\section*{Kink energy from the outline of Cu(001) islands}

\subsection*{Data}
Two adatom islands on Cu(001) were imaged in equilibrium. The values are made up for this exercise. Radii run from the centre to the mean outline, in units of the surface lattice spacing: $r_a$ along the close-packed $\langle110\rangle$ rows, $r_d$ along the diagonal $\langle100\rangle$.

\begin{tabular}{lll}
$T$ (K) & $r_a$ & $r_d$\\
300 & 40.2 & 49.1\\
400 & 50.3 & 58.8
\end{tabular}

Each radius has an independent standard error $\sigma=$ 0.1; temperatures are taken as error-free. Find the kink energy $\varepsilon$, and for each island the rise $\lambda$ of its minimal edge free energy per lattice site of added area.

\subsection*{Model}
Take a square Ising lattice gas in which every occupied--empty neighbour pair costs $\varepsilon=2J$. A kink of unit depth adds one such pair. Let $\kappa=\varepsilon/k_BT$, with $\sinh\kappa>1$ (below the critical temperature). We identify the mean outline with the large-island equilibrium shape, which the exact solution of the Ising model gives as
\begin{equation}
\cosh X+\cosh Y=\frac{\cosh^2\kappa}{\sinh\kappa},\qquad (X,Y)=\frac{\lambda}{k_BT}(x,y),
\end{equation}
with $x,y$ in lattice spacings along the close-packed rows. The right side is $\sinh\kappa+1/\sinh\kappa>2$, so the curve misses the origin, the one point where the gradient $(\sinh X,\sinh Y)$ vanishes. The outline is therefore smooth.

Setting $Y=0$ gives $X=p$, and setting $X=Y$ gives $X=q$, where
\begin{equation}
p=\kappa+\ln\tanh\frac{\kappa}{2},\qquad q=\ln\sinh\kappa .
\end{equation}
Hence
\begin{equation}
r_a=\frac{k_BT\,p}{\lambda},\qquad \rho\equiv\frac{r_d}{r_a}=\frac{\sqrt2\,q}{p}.
\end{equation}

\subsection*{Inversion}
Both points lie on the curve, so $1+\cosh p=2\cosh q$, or
\begin{equation}
\sinh\frac q2=\frac{1}{\sqrt2}\sinh\frac p2,\qquad
q'\equiv\frac{dq}{dp}=\sqrt{\frac{1+\sinh^2(p/2)}{2+\sinh^2(p/2)}} .
\end{equation}
Since $q'$ grows with $p$ and $q(0)=0$, the ratio $q/p$ rises strictly, from $1/\sqrt2$ to 1. Each $\rho$ between 1 and $\sqrt2$ thus fixes one $p$. Solve for it numerically, then use
\begin{equation}
q=\frac{\rho p}{\sqrt2},\qquad \varepsilon=k_BT\,\mathrm{arsinh}\,e^{q},\qquad \lambda=\frac{k_BT\,p}{r_a}.
\end{equation}

\subsection*{Errors}
Differentiating $\ln q=\ln\rho+\ln p-\tfrac12\ln2$ gives
\begin{equation}
d\ln p=g\,d\ln\rho,\qquad g=\frac{1}{p\,q'/q-1}>0 .
\end{equation}
With $d\kappa=\tanh\kappa\,dq$ and $q'=\cosh\kappa/(1+\sinh\kappa)$,
\begin{equation}
d\varepsilon=k_BT\,\frac{p\,g\sinh\kappa}{1+\sinh\kappa}\,(d\ln r_d-d\ln r_a),
\end{equation}
\begin{equation}
d\ln\lambda=g\,d\ln r_d-(1+g)\,d\ln r_a .
\end{equation}
The radii err independently, so to first order their terms add in quadrature:
\begin{equation}
\sigma_\varepsilon=k_BT\,\frac{p\,g\sinh\kappa}{1+\sinh\kappa}\,\sigma\sqrt{\frac1{r_d^2}+\frac1{r_a^2}},\qquad
\frac{\sigma_\lambda}{\lambda}=\sigma\sqrt{\frac{g^2}{r_d^2}+\frac{(1+g)^2}{r_a^2}} .
\end{equation}

\subsection*{Solution}
\begin{tabular}{llllll}
$T$ (K) & $\rho$ & $p$ & $g$ & $\varepsilon$ (meV) & $\lambda$ (meV)\\
300 & 1.2214 & 4.99 & 7.0 & 129.2 $\pm$ 2.9 & 3.21 $\pm$ 0.08\\
400 & 1.1690 & 3.74 & 6.3 & 130.4 $\pm$ 2.0 & 2.56 $\pm$ 0.05
\end{tabular}

The two kink energies differ by less than the standard error of their difference, so the data are compatible with one temperature-independent $\varepsilon$. Weighting by $1/\sigma_\varepsilon^2$ gives
$\varepsilon=$ 130.0 $\pm$ 1.7 meV.

The ratios $\rho$ of the two islands are compared with the model's $\sqrt2\,q/p$ as a function of temperature, with $\varepsilon$ held fixed at the weighted mean of 130.0 meV and at one standard error, 1.7 meV, to either side. The ratio falls as the temperature rises, and both islands lie between the outer curves.

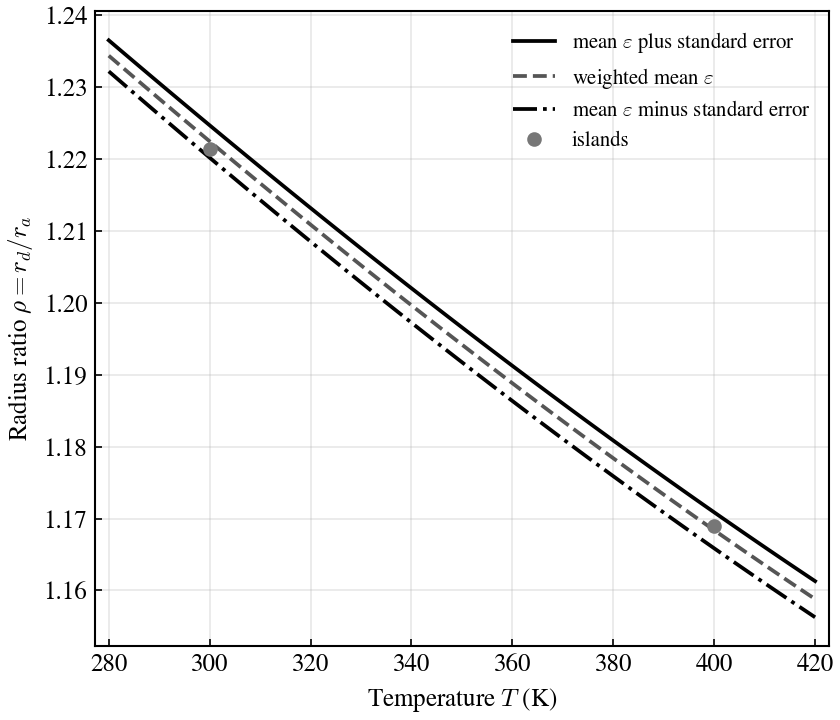

In both islands $g>5$: a relative error in $\rho$ enters $p$ more than fivefold.